\section*{Premises and statement}

\paragraph{At ``a parity doublet''.}
A system with Hamiltonian $H_0$ is placed in a static, uniform, classical electric field along the $x$ axis. The signed field component is $F$, the $x$ component of the electric dipole operator is $d$, and the Hamiltonian is taken to be
\begin{equation}\label{eq:H}
H(F)=H_0-Fd ,
\end{equation}
with $H_0$ and $d$ Hermitian and independent of $F$. The parity operator $\Pi$ is unitary, obeys $\Pi^2=1$, and acts on the system while leaving the applied field as it is. The symmetry premise is
\begin{equation}\label{eq:parity}
\Pi H_0\Pi=H_0,\qquad \Pi d\,\Pi=-d .
\end{equation}
A parity doublet is a pair of normalised eigenstates $|1\rangle$ and $|2\rangle$ of $H_0$ with parities $\eta$ and $-\eta$, where $\eta=\pm1$. The zero of energy is put midway between them, so that their energies are $-D/2$ and $+D/2$. Thus $D>0$ is the full splitting and is an energy; a splitting stated as a frequency $\nu$ means $D=h\nu$.

\paragraph{At ``the diagonal elements vanish''.}
In a state of definite parity, inserting $\Pi$ on both sides of $d$ multiplies the expectation value by $(\pm1)^2=1$. By \eqref{eq:parity} the same insertion reverses its sign:
\begin{equation}\label{eq:diag}
\langle n|d|n\rangle=\langle n|\Pi d\,\Pi|n\rangle=-\langle n|d|n\rangle=0,\qquad n=1,2 .
\end{equation}
Between $|1\rangle$ and $|2\rangle$ the two parities supply a further factor $-1$, so the symmetry leaves that element free. We assume that it is not zero. Its phase can be removed by multiplying $|2\rangle$ by a phase factor, and we choose $\mu=\langle1|d|2\rangle>0$.

\paragraph{At ``keep two levels''.}
Let $P$ project on the doublet, and define $H_P=PHP$ and $d_P=PdP$ as operators on this two-dimensional space. Replacing $H$ by $H_P$ is a premise, because $d$ may also connect the doublet to other states. Within the doublet $d_P|1\rangle=\mu|2\rangle$ and $d_P|2\rangle=\mu|1\rangle$, which gives three statements that hold in any basis:
\begin{equation}\label{eq:invariants}
\mathrm{tr}\,d_P=0,\qquad \mathrm{tr}\,H_P=0,\qquad d_P^2=\mu^2 .
\end{equation}
A number standing for an operator is understood to multiply the identity.

\paragraph{At the result.}
The eigenvalues of $H_P$ and the mean dipoles $p_\pm=\langle\pm|d|\pm\rangle$ of its normalised eigenstates are
\begin{equation}\label{eq:E}
E_\pm=\pm W,\qquad W=\sqrt{(D/2)^2+\mu^2F^2},
\end{equation}
\begin{equation}\label{eq:p}
p_\pm=\mp\mu\,\frac{2\mu F}{\sqrt{D^2+4\mu^2F^2}} .
\end{equation}
The labels $+$ and $-$ mean upper and lower level, and do not denote parity. The lower state is polarised along the field and the upper state against it. Each of the next two sections derives both formulas from the premises above.

\section*{Route A: operator algebra at a fixed field}

\paragraph{At ``write the matrix''.}
In the ordered basis $|1\rangle,|2\rangle$ let $\sigma_z$ be the diagonal matrix with entries $1,-1$, and let $\sigma_x$ be the matrix that exchanges the two states. Then $\Pi=\eta\sigma_z$ on the doublet, $d_P=\mu\sigma_x$, and
\begin{equation}\label{eq:matrix}
H_P=\begin{pmatrix}-D/2&-\mu F\\-\mu F&D/2\end{pmatrix}
=-\frac D2\,\sigma_z-\mu F\,\sigma_x .
\end{equation}
The field-free part is proportional to the parity operator and the field part to the dipole operator.

\paragraph{At ``the energies add in quadrature''.}
The second relation in \eqref{eq:parity} says that parity and dipole anticommute, which here reads $\sigma_z\sigma_x+\sigma_x\sigma_z=0$. Since also $\sigma_z^2=\sigma_x^2=1$,
\begin{equation}\label{eq:square}
H_P^2=\frac{D^2}{4}+\mu^2F^2+\frac{D\mu F}{2}\,(\sigma_z\sigma_x+\sigma_x\sigma_z)=W^2 .
\end{equation}
Every eigenvalue of $H_P$ therefore has the square $W^2$. The two eigenvalues sum to the trace, which is zero, so one is $+W$ and the other $-W$. This proves \eqref{eq:E}, and it identifies the missing term linear in $F$ under the root as the anticommutator of parity and dipole.

\paragraph{At ``introduce a mixing angle''.}
A value of $\tan\theta$ leaves $\theta$ open by $\pi$, and adding $\pi$ would exchange the two levels. We fix the angle by both its sine and its cosine:
\begin{equation}\label{eq:theta}
\cos\theta=\frac{D}{2W},\qquad \sin\theta=\frac{\mu F}{W},\qquad -\frac\pi2<\theta<\frac\pi2 .
\end{equation}
Then $H_P=-WM$ with $M=\sigma_z\cos\theta+\sigma_x\sin\theta$. Acting on a column with entries $\cos\chi$ and $\sin\chi$, the matrix $M$ gives the entries $\cos(\theta-\chi)$ and $\sin(\theta-\chi)$, by the subtraction formulas. The column is thus reproduced for $\chi=\theta/2$ and reversed for $\chi=\theta/2+\pi/2$. The eigenstates of energy $-W$ and $+W$ are, in that order,
\begin{equation}\label{eq:states}
\begin{aligned}
|-\rangle&=\cos\tfrac\theta2\,|1\rangle+\sin\tfrac\theta2\,|2\rangle,\\
|+\rangle&=-\sin\tfrac\theta2\,|1\rangle+\cos\tfrac\theta2\,|2\rangle .
\end{aligned}
\end{equation}
At $F=0$ they reduce to $|1\rangle$ and $|2\rangle$.

\paragraph{At ``the induced dipole''.}
By \eqref{eq:diag} the whole expectation value of $d$ comes from the two cross terms:
\begin{equation}\label{eq:pA}
p_\pm=\mp2\mu\sin\tfrac\theta2\cos\tfrac\theta2=\mp\mu\sin\theta=\mp\frac{\mu^2F}{W} .
\end{equation}
Inserting $2W=\sqrt{D^2+4\mu^2F^2}$ gives \eqref{eq:p} and completes the route. The same states give $\langle+|d|-\rangle=\mu\cos\theta$ and $\langle\pm|\Pi|\pm\rangle=\mp\eta\cos\theta$. In either eigenstate, therefore,
\begin{equation}
(p_\pm/\mu)^2+\langle\Pi\rangle^2=1 :
\end{equation}
as the dipole grows towards its full magnitude $\mu$, the mean parity falls to zero.

\section*{Route B: motion of the levels with the field}

\paragraph{At ``differentiate the eigenvalue equation''.}
This route treats $F$ as a running variable and finds a differential equation for the energy, using nothing from Route A. A simple eigenvalue of a finite Hermitian matrix that depends smoothly on a real parameter is itself smooth, and its normalised eigenvector can be chosen smooth; this follows from the implicit function theorem. The eigenvalues of $H_P$ are distinct at $F=0$ because $D>0$. Let $\mathcal I$ be the largest open interval around $F=0$ on which they stay distinct. Since the trace vanishes, we may write $E_\pm=\pm w(F)$ with an unknown function $w$ that is positive on $\mathcal I$.

Let $n$ be one of the labels $\pm$, let $m$ be the other, and let a prime denote the derivative with respect to $F$. Differentiating $H_P|n\rangle=E_n|n\rangle$ with $H_P'=-d_P$ gives
\begin{equation}\label{eq:derivative}
(H_P-E_n)|n'\rangle=(E_n'+d_P)|n\rangle ,
\end{equation}
where $|n'\rangle$ is the derivative of $|n\rangle$.

\paragraph{At ``the dipole is minus the slope''.}
Multiply \eqref{eq:derivative} from the left by $\langle n|$. The left side vanishes, and what remains is the Hellmann--Feynman theorem,
\begin{equation}\label{eq:HF}
E_n'=-\langle n|d|n\rangle=-p_n .
\end{equation}
Multiplying instead by $\langle m|$, which is orthogonal to $|n\rangle$, gives the rate at which the field mixes the states:
\begin{equation}\label{eq:mix}
\langle m|n'\rangle=\frac{\langle m|d|n\rangle}{E_m-E_n} .
\end{equation}
Both relations refer to the eigenstates at the running field, so neither requires the field to be weak.

\paragraph{At ``the levels repel''.}
Differentiate $p_n=\langle n|d_P|n\rangle$ and insert the completeness relation $|n\rangle\langle n|+|m\rangle\langle m|=1$ of the doublet:
\begin{equation}
p_n'=2\,\mathrm{Re}\bigl[\,p_n\langle n|n'\rangle+\langle n|d|m\rangle\langle m|n'\rangle\bigr] .
\end{equation}
Normalisation makes $\mathrm{Re}\langle n|n'\rangle=0$, so the first term drops out whatever phase is chosen for the eigenvector. With \eqref{eq:HF} and \eqref{eq:mix} the second term gives
\begin{equation}\label{eq:curvature}
E_n''=-\frac{2\,|\langle m|d|n\rangle|^2}{E_m-E_n} .
\end{equation}
The upper level curves upwards and the lower one downwards. For $n=+$ the denominator is $-2w$, and hence $ww''=|\langle-|d|+\rangle|^2$.

\paragraph{At ``close the equation''.}
The transition element is an unknown function of the field, but a sum rule removes it. Take the expectation value of $d_P^2=\mu^2$ in the upper state and insert completeness once more:
\begin{equation}\label{eq:sumrule}
p_+^2+|\langle-|d|+\rangle|^2=\mu^2 .
\end{equation}
The first term is $(w')^2$ by \eqref{eq:HF}, and the second is $ww''$. The energy therefore obeys
\begin{equation}\label{eq:ode}
ww''+(w')^2=\mu^2,\qquad\text{that is,}\qquad (w^2)''=2\mu^2 .
\end{equation}

\paragraph{At ``integrate from zero field''.}
Two initial values are needed. The splitting gives $w(0)=D/2$, and the selection rule \eqref{eq:diag} gives $w'(0)=-\langle2|d|2\rangle=0$. Integrating \eqref{eq:ode} once and then again yields
\begin{equation}\label{eq:solution}
ww'=\mu^2F,\qquad w^2=\frac{D^2}{4}+\mu^2F^2 .
\end{equation}
It remains to find $\mathcal I$. Throughout that interval the gap $2w$ is at least $D$. If $\mathcal I$ had a finite end point, continuity of the eigenvalues would keep them distinct at that point and in a neighbourhood of it, contrary to the choice of $\mathcal I$ as the largest such interval. So $\mathcal I$ is the whole real line and $w=W$ at every field, which is \eqref{eq:E}. Finally \eqref{eq:HF} and \eqref{eq:solution} give $p_\pm=\mp w'=\mp\mu^2F/W$, which is \eqref{eq:p}. No eigenvector had to be constructed.

\section*{What each route assumes}

\paragraph{At the shared premises.}
Both routes use the Hamiltonian \eqref{eq:H}, the symmetry \eqref{eq:parity}, and the restriction to two states. Both describe stationary states in a static field. Neither puts a condition on the ratio $\mu F/D$. Their agreement checks the solution of the two-level problem; it cannot check the restriction to two levels, which is common to them.

\paragraph{At the premises of Route A.}
Route A needs the matrix \eqref{eq:matrix} at a single field, and takes the dipole to be an expectation value. It takes no derivative with respect to $F$. Its formulas would therefore still hold, field by field, if $D$ and $\mu$ in that matrix were functions of $F$. It also covers $D=0$ with $F\ne0$: there $\theta=\pm\pi/2$ according to the sign of $F$, and $E_\pm=\pm\mu|F|$. Parity enters through the anticommutator in \eqref{eq:square}. The restriction to two states enters by making the field-free Hamiltonian proportional to $\Pi$ and the square of the dipole proportional to the identity.

\paragraph{At the premises of Route B.}
Route B needs the Hamiltonian on the whole interval from zero to the field of interest, with $D$ and $\mu$ constant. Otherwise $H_P'$ would contain further terms and \eqref{eq:HF} would change. It needs $D>0$ in order to start, since for $D=0$ the function $w=\mu|F|$ has no derivative at the origin. Parity enters through \eqref{eq:invariants} and through the initial slope. The restriction to two states enters three times: in $E_-=-E_+$, in the single term of \eqref{eq:curvature}, and in the sum rule \eqref{eq:sumrule}.

\paragraph{At the symmetry premise.}
Add to $H_P$ a constant, real, parity-breaking term $-\delta\,d_P/\mu$. This is the same as replacing $\mu F$ by $\mu F+\delta$, so that $W^2=D^2/4+(\mu F+\delta)^2$. In Route A the field-free part then fails to anticommute with the dipole, and the square acquires the cross term $2\delta\mu F$. In Route B equation \eqref{eq:ode} is unchanged, but the initial slope becomes $\mu\delta/\sqrt{D^2/4+\delta^2}$. In both descriptions the broken symmetry shows as a dipole at zero field and a shift of first order in $F$.

\paragraph{At the two-level premise.}
Suppose the full Hamiltonian has a discrete spectrum and $d$ is bounded. Equations \eqref{eq:H} and \eqref{eq:parity} give $\Pi H(F)\Pi=H(-F)$, so a level that is nondegenerate at zero field is even in $F$ near $F=0$, with or without the restriction. For such a level \eqref{eq:HF} also survives, while the right side of \eqref{eq:curvature} becomes a sum over all other states $m$. If the doublet consists of the two lowest states, each added term is negative or zero for both levels. Any nonzero dipole element to a higher state thus spoils the mirror symmetry $E_-=-E_+$.

\section*{Reading the result}

\paragraph{At ``quadratic in a weak field''.}
Define the crossover field $F_0$, the reduced field $y$ and the shift $S$ by
\begin{equation}\label{eq:scales}
F_0=\frac{D}{2\mu},\qquad y=\frac{F}{F_0},\qquad S=W-\frac D2=\frac D2\Bigl(\sqrt{1+y^2}-1\Bigr).
\end{equation}
The upper level rises by $S$ and the lower one falls by $S$. Squaring $W=S+D/2$ gives $S^2+DS=\mu^2F^2$. Hence $S\le\mu^2F^2/D$, and
\begin{equation}\label{eq:weak}
0\le\frac{\mu^2F^2}{D}-S=\frac{S^2}{D}\le\frac{\mu^4F^4}{D^3} .
\end{equation}
The quadratic law $S\approx\mu^2F^2/D$ is therefore in error by at most the fraction $y^2/4$ of its own value. To leading order $p_\pm=\mp\alpha_0F$, with the polarisability $\alpha_0=2\mu^2/D$ for the lower state and $-\alpha_0$ for the upper one.

\paragraph{At ``linear in a strong field''.}
Factorising $W^2-\mu^2F^2=D^2/4$ gives, for $F\ne0$,
\begin{equation}\label{eq:strong}
0\le W-\mu|F|=\frac{D^2/4}{W+\mu|F|}\le\frac{D^2}{8\mu|F|} .
\end{equation}
For $\mu|F|\gg D$ the levels approach the straight lines $\pm\mu|F|$, which pass through the midpoint of the doublet. The shift, measured from the field-free level, approaches $\mu|F|-D/2$ and so keeps an offset. The passage between the two laws is described by the local exponent
\begin{equation}\label{eq:exponent}
s=\frac{FS'}{S}=\frac{\mu^2F^2}{W\,(W-D/2)}=1+\frac{D}{2W},
\end{equation}
which falls monotonically from 2 to 1 as $|F|$ grows. At $F=F_0$ the dipole has the magnitude $\mu/\sqrt2$.

The shift bends from slope 2 to slope 1 as the field passes through the region of $F_0$, as the logarithmic plot of $S/D$ against $y=F/F_0$ shows; in these units the curve is the same for every $D$ and $\mu$. It follows the quadratic law $\mu^2F^2/D$ in a weak field, and in a strong field it approaches the line $\mu F$ from below, as the offset $D/2$ becomes a small fraction of the shift.

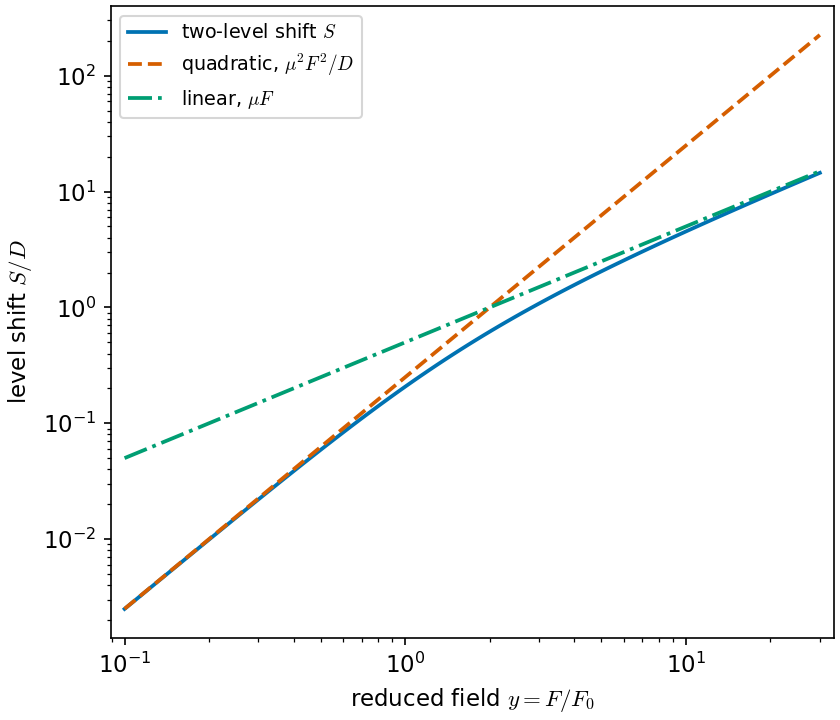

\paragraph{At ``go to higher order''.}
The perturbation series for the energy is the Taylor series of $(D/2)\sqrt{1+y^2}$ about $y=0$. Continued to complex $y$, this function has branch points at $y=\pm i$, where the two eigenvalues meet. The radius of convergence in the field is therefore $F_0$. For $|F|>F_0$ the series diverges, so its partial sums do not approach the linear law, although the levels are smooth at every real field.

\paragraph{At ``the energy of a dipole is $-pF$''.}
That expression is the mean of the field term in \eqref{eq:H}. The mean of $H_0$ changes too, because the field mixes the upper state into the lower one. From \eqref{eq:states}, $\langle-|H_0|-\rangle=-(D/2)\cos\theta$, and so
\begin{equation}\label{eq:balance}
E_-=-\frac{D^2}{4W}-\frac{\mu^2F^2}{W}=-W .
\end{equation}
To second order in $F$ the first term is $-D/2+\alpha_0F^2/2$ and the second is $-\alpha_0F^2$. Half of the energy gained from the field is spent on the mixing, which accounts for the factor $1/2$ in $S\approx\alpha_0F^2/2$.

\paragraph{At ``parity is conserved''.}
Conservation of parity at zero field is weaker than a superselection rule. Such a rule would require that no observable connect states of opposite parity, so that their relative phase could not be measured. The dipole is an observable that does connect them. In the state
\begin{equation}
|\varphi\rangle=\frac{|1\rangle+\exp(i\varphi)\,|2\rangle}{\sqrt2}
\end{equation}
its mean is $\mu\cos\varphi$, whereas an equal incoherent mixture of $|1\rangle$ and $|2\rangle$ has mean zero. At zero field the phase evolves as $\varphi(t)=\varphi(0)-Dt/\hbar$. A state prepared with dipole $\mu$ therefore has the mean dipole $\mu\cos(Dt/\hbar)$, and reverses it after the time $\pi\hbar/D$. This time diverges as $D\to0$. In \eqref{eq:p} the same limit appears as a dependence on the order of limits:
\begin{equation}
\lim_{D\to0}\,\lim_{F\to0^+}p_-=0,\qquad \lim_{F\to0^+}\,\lim_{D\to0}p_-=\mu .
\end{equation}
A doublet with $D\ll\mu|F|$ responds like a permanent dipole, even though both of its field-free eigenstates have zero mean dipole.

\section*{A model semiconductor double well}

\paragraph{At ``$D$ and $\mu$ are given''.}
Both can be calculated once $H_0$ is specified. Take one electron, of charge $-e$, in a model semiconductor well with hard walls at $x=\pm L$ and a thin central barrier of potential energy $g\,\delta(x)$, where $\delta(x)$ is the Dirac function. The transverse motion is taken to separate and to stay in one state, and $F$ is the field inside the well. The assumed parameters are an effective mass $m^*$ of 0.2 electron masses, a half-width $L$ of 10 nm and a barrier strength $g$ of 2 eV\,nm. All numbers below belong to this model. Parity is the reflection $x\to-x$, and $d=-ex$. Define
\begin{equation}
\epsilon=\frac{\hbar^2}{2m^*L^2},\qquad \lambda=\frac{m^*gL}{\hbar^2} .
\end{equation}

Odd states vanish at the barrier and do not feel it; the lowest has the energy $\epsilon\pi^2$ above the well bottom. Even states have the form $\sin[\kappa(1-|x|/L)]$ and the energy $\epsilon\kappa^2$. Integrating the Schr\"odinger equation across the barrier shows that the slope of the wave function $\psi$ jumps by $2m^*g\,\psi(0)/\hbar^2$, which requires
\begin{equation}\label{eq:kappa}
\kappa\cos\kappa+\lambda\sin\kappa=0 .
\end{equation}
The first positive root, written $\kappa$ from here on, lies between $\pi/2$ and $\pi$. The second, $\kappa_3$, lies between $3\pi/2$ and $2\pi$ and gives the third level of the well. The doublet is
\begin{equation}
\psi_1=\frac{\sin[\kappa(1-|x|/L)]}{\sqrt{NL}},\qquad
\psi_2=-\frac{\sin(\pi x/L)}{\sqrt L},\qquad
N=1-\frac{\sin2\kappa}{2\kappa},
\end{equation}
where the sign of $\psi_2$ makes $\mu$ positive. With $u=x/L$, writing the product of sines as a difference of cosines and integrating by parts gives
\begin{equation}\label{eq:model}
\begin{aligned}
D&=\epsilon\,(\pi^2-\kappa^2),\\
\mu&=\frac{2eL}{\sqrt N}\int_0^1u\,\sin[\kappa(1-u)]\,\sin\pi u\;\mathrm du
=\frac{4\pi\kappa\,(1+\cos\kappa)}{\sqrt N\,(\pi^2-\kappa^2)^2}\,eL .
\end{aligned}
\end{equation}
The parameters give $\lambda$ = 52.5 and $\kappa$ = 3.083. The splitting is 0.696 meV, the dipole length $\mu/e$ is 4.95 nm, and the crossover field is 0.702 kV/cm. Measured from the midpoint of the doublet, as are all energies from here on, the third level lies at $E_3=\epsilon[\kappa_3^2-(\kappa^2+\pi^2)/2]$, which is 54.0 meV.

\paragraph{At ``the other levels are far away''.}
In this model the premise can be replaced by an inequality. Let $Q=1-P$. Since $H_0$ commutes with $P$, the coupling out of the doublet is $QHP=-FQdP$. Its squared norm $b^2$ is $F^2$ times the largest eigenvalue of $PdQdP=Pd^2P-\mu^2$ on the doublet. This operator is diagonal because $d^2$ is even, so
\begin{equation}\label{eq:b}
b^2=F^2\max_{n=1,2}\bigl(e^2\langle x^2\rangle_n-\mu^2\bigr),
\end{equation}
where integration over the two wave functions gives
\begin{equation}
\frac{\langle x^2\rangle_1}{L^2}=\frac1{3N}-\frac1{2\kappa^2},\qquad
\frac{\langle x^2\rangle_2}{L^2}=\frac13-\frac1{2\pi^2} .
\end{equation}
Because $|x|\le L$, the mean energy of any state outside the doublet is at least $E_3-eL|F|$. Restrict the field so that
\begin{equation}\label{eq:Gamma}
\Gamma=E_3-eL|F|-W>0 .
\end{equation}
For any state $\psi$, the cross terms of $\langle\psi|H|\psi\rangle$ between the two subspaces have a magnitude of at most
\begin{equation}
2b\,\|P\psi\|\,\|Q\psi\|\le\frac{b^2}{\Gamma}\,\|P\psi\|^2+\Gamma\,\|Q\psi\|^2 .
\end{equation}
Hence $H$ is bounded below by the block-diagonal operator with blocks $H_P-b^2/\Gamma$ and $QHQ-\Gamma$. The second block is at least $W$, so the two lowest eigenvalues of that operator are $E_\pm-b^2/\Gamma$. By the min--max theorem for self-adjoint operators bounded below, an inequality between operators carries over to their ordered eigenvalues, and restriction to a subspace cannot lower an eigenvalue. The two lowest levels $\tilde E_\pm$ of the full well therefore satisfy
\begin{equation}\label{eq:bound}
E_\pm-\frac{b^2}{\Gamma}\le\tilde E_\pm\le E_\pm .
\end{equation}

\paragraph{At ``strong field, yet two levels''.}
The table evaluates \eqref{eq:E}, \eqref{eq:p} and \eqref{eq:exponent} for the model. Its last column gives the width $b^2/\Gamma$ of the interval \eqref{eq:bound} as a percentage of the shift $S$.

\begin{center}
\begin{tabular}{cccccc}
$F/F_0$ & $F$ (kV/cm) & $W$ (meV) & $p_-/\mu$ & $s$ & $b^2/(\Gamma S)$ (\%)\\
\hline
0.5 & 0.351 & 0.389 & 0.447 & 1.89 & 0.21\\
1 & 0.702 & 0.492 & 0.707 & 1.71 & 0.24\\
3 & 2.11 & 1.10 & 0.949 & 1.32 & 0.44\\
10 & 7.02 & 3.50 & 0.995 & 1.10 & 1.4
\end{tabular}
\end{center}

Condition \eqref{eq:Gamma} holds in every row, and in every row the states outside the doublet change either level by less than 2\% of its shift. In the last row the two-level dipole is within 1\% of its limit $\mu$. The linear law requires $\mu|F|\gg D$, while the restriction to two levels is secured by $\Gamma>0$ and $b^2/\Gamma\ll S$. These are conditions on different energy scales, and at that field the model meets both.